\section*{Charge neutrality with donors on two inequivalent sites}

Donors with two different binding energies turn the charge balance of a semiconductor into a cubic equation for the electron density $n$. This page derives and solves it for a group of three donors with two levels, then compares the solution with the general case.

\subsection*{Model}

The 6H polytype of SiC is defined by the stacking sequence ABCACB. Call a bilayer hexagonal ($h$) if its two neighbours carry the same letter and cubic ($k$) otherwise; the sequence then reads $hkkhkk$. Our group has one donor on an $h$ site and one on each of the two $k$ sites. At total donor density $N_D$ this gives $N_h=N_D/3$ and $N_k=2N_D/3$. The premises are:

\begin{itemize}
\item The two $k$ sites share one level. The binding energies $E_k>E_h>0$ are counted downwards from the conduction-band edge, the zero of energy.
\item A donor of type $j$ is either empty and singly positive, or neutral with one electron in one of $g_j$ states. We take $g_h=g_k=2$ for spin. Donors do not interact.
\item The electrons are in equilibrium at temperature $T$ and chemical potential $\mu$. The band obeys Boltzmann statistics, $n=N_c e^{\mu/k_BT}$, with effective density of states $N_c\propto T^{3/2}$.
\item Acceptors of density $N_a$ each carry one negative charge, holes are left out, and the crystal is uniform and neutral.
\end{itemize}

\subsection*{From the partition function to the cubic}

Relative to an empty donor, an occupied one has the weight
\begin{equation}
g_j e^{(\mu+E_j)/k_BT}=\frac{n}{n_j},\qquad
n_j=\frac{N_c}{g_j}\,e^{-E_j/k_BT},
\end{equation}
so $n_h>n_k$. The $3^3$ states of the group sum to the grand partition function
\begin{equation}
Z=\left(1+\frac{n}{n_h}\right)\left(1+\frac{n}{n_k}\right)^2 .
\end{equation}
The mean number of bound electrons is $n\,\partial\ln Z/\partial n$. The mean number of ionised donors is therefore $f_h+2f_k$, with ionised fractions $f_j=n_j/(n+n_j)$. Multiplying by the density of groups, $N_D/3$, and balancing the charges gives
\begin{equation}\label{eq:balance}
n+N_a=\frac{N_h n_h}{n+n_h}+\frac{N_k n_k}{n+n_k}.
\end{equation}
Clearing the denominators yields
\begin{equation}\label{eq:cubic}
(n+N_a)(n+n_h)(n+n_k)=N_h n_h(n+n_k)+N_k n_k(n+n_h).
\end{equation}

\subsection*{Closed-form solution}

The left side of \eqref{eq:cubic} minus the right side is $P(n)=n^3+an^2+bn+c$, where
\begin{equation}
\begin{aligned}
a&=N_a+n_h+n_k,\\
b&=n_hn_k+(N_a-N_h)n_h+(N_a-N_k)n_k,\\
c&=n_hn_k(N_a-N_h-N_k).
\end{aligned}
\end{equation}
Two values locate the roots:
\begin{equation}
P(-n_h)=N_hn_h(n_h-n_k)>0,\qquad
P(-n_k)=-N_kn_k(n_h-n_k)<0.
\end{equation}
Since $P\to\pm\infty$ as $n\to\pm\infty$, one root lies below $-n_h$, one between $-n_h$ and $-n_k$, and one above $-n_k$. The last is positive if and only if $P(0)=c<0$, that is, $N_a<N_h+N_k$.

Three distinct real roots imply $a^2>3b$. With $r=\sqrt{a^2-3b}$, the substitution $n=-a/3+(2r/3)\cos\phi$ gives
\begin{equation}
27P=2r^3\cos3\phi+2a^3-9ab+27c .
\end{equation}
The largest root is thus
\begin{equation}\label{eq:root}
n=-\frac a3+\frac{2r}{3}\cos\frac{\theta}{3},\qquad
\theta=\arccos\frac{9ab-2a^3-27c}{2r^3}.
\end{equation}
Replacing $\theta$ by $\theta+2\pi$ and $\theta+4\pi$ gives the other two.

\subsection*{Numbers}

We assume $E_h=0.10$~eV, $E_k=0.14$~eV and $N_c=9 \times 10^{19}\,\mathrm{cm^{-3}}$ at $300$~K, so the results belong to the model and are not data for 6H-SiC. For the doping $N_D=3 \times 10^{17}\,\mathrm{cm^{-3}}$ and $N_a=10^{16}\,\mathrm{cm^{-3}}$, equation \eqref{eq:root} gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $n_h$ (cm$^{-3}$) & $n_k$ (cm$^{-3}$) & $n$ (cm$^{-3}$) & $f_h$ & $f_k$\\
\hline
$100$ & $7.90 \times 10^{13}$ & $7.62 \times 10^{11}$ & $6.77 \times 10^{14}$ & $0.105$ & $0.00112$\\
$200$ & $7.40 \times 10^{16}$ & $7.26 \times 10^{15}$ & $6.40 \times 10^{16}$ & $0.536$ & $0.102$\\
$300$ & $9.40 \times 10^{17}$ & $2.00 \times 10^{17}$ & $1.79 \times 10^{17}$ & $0.840$ & $0.527$\\
$500$ & $9.51 \times 10^{18}$ & $3.76 \times 10^{18}$ & $2.74 \times 10^{17}$ & $0.972$ & $0.932$\\
\hline
\end{tabular}
\end{center}

In every row the deeper $k$ level is the less ionised, and $n/N_c<1/100$, consistent with the Boltzmann premise. At $300$~K the other two roots are $-1.04 \times 10^{18}\,\mathrm{cm^{-3}}$ and $-2.93 \times 10^{17}\,\mathrm{cm^{-3}}$, inside the intervals found above. Raising $N_a$ to $4 \times 10^{17}\,\mathrm{cm^{-3}}$, above $N_D$, moves the largest root at that temperature to $-4.21 \times 10^{16}\,\mathrm{cm^{-3}}$: no neutral state then satisfies the premises.

How does the electron density with two levels differ from that with only one? The plot shows $n(T)$ from \eqref{eq:root} for $N_D=3 \times 10^{17}\,\mathrm{cm^{-3}}$ and the original $N_a=10^{16}\,\mathrm{cm^{-3}}$, together with the results when all donors have the binding energy $E_h=0.10$~eV or all have $E_k=0.14$~eV. On the logarithmic scale the two-level curve lies nearer the $E_h$ curve at 100~K, where the $k$ donors are almost all neutral, and moves towards the $E_k$ curve as they ionise, before all three approach $N_D-N_a$.

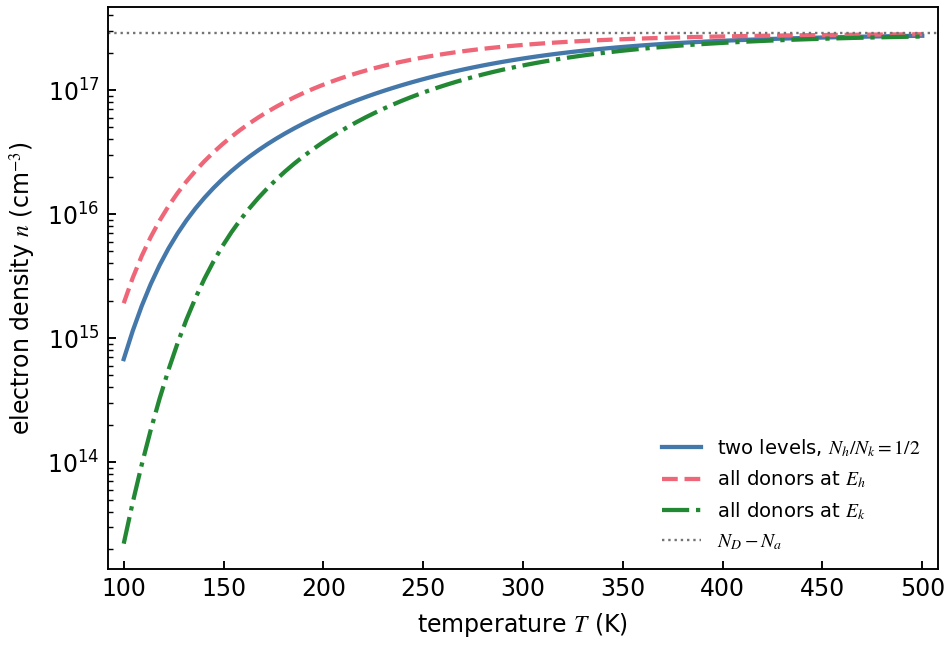

\subsection*{Comparison with the general statement}

For non-interacting donors with $M$ levels and arbitrary positive $N_j$ and $n_j$, the partition function still factorises site by site. Neutrality becomes $F(n)=0$, with
\begin{equation}
F(n)=n+N_a-\sum_{j=1}^{M}\frac{N_jn_j}{n+n_j},\qquad
F'(n)=1+\sum_{j=1}^{M}\frac{N_jn_j}{(n+n_j)^2}>0 .
\end{equation}
On $n\ge0$, $F$ rises monotonically and without bound from $F(0)=N_a-\sum_jN_j$. It has exactly one positive zero if $N_a<\sum_jN_j$, and none otherwise. For $M=2$ we have $P=(n+n_h)(n+n_k)F$, so \eqref{eq:cubic} and its root criterion hold for any ratio $N_h:N_k$, and \eqref{eq:balance} has the same positive solution as the cubic.

Clearing the denominators of $F$ gives a polynomial of degree $M+1$. Separate levels for the two cubic sites give a quartic, which becomes $(n+n_k)P(n)$ when they merge. Merging the remaining levels too, $n_h=n_k=n_d$, gives
\begin{equation}
P(n)=(n+n_d)\left[(n+N_a)(n+n_d)-N_Dn_d\right],
\end{equation}
and $n$ then follows from a quadratic. Two distinct levels are therefore the fewest that make the charge balance cubic.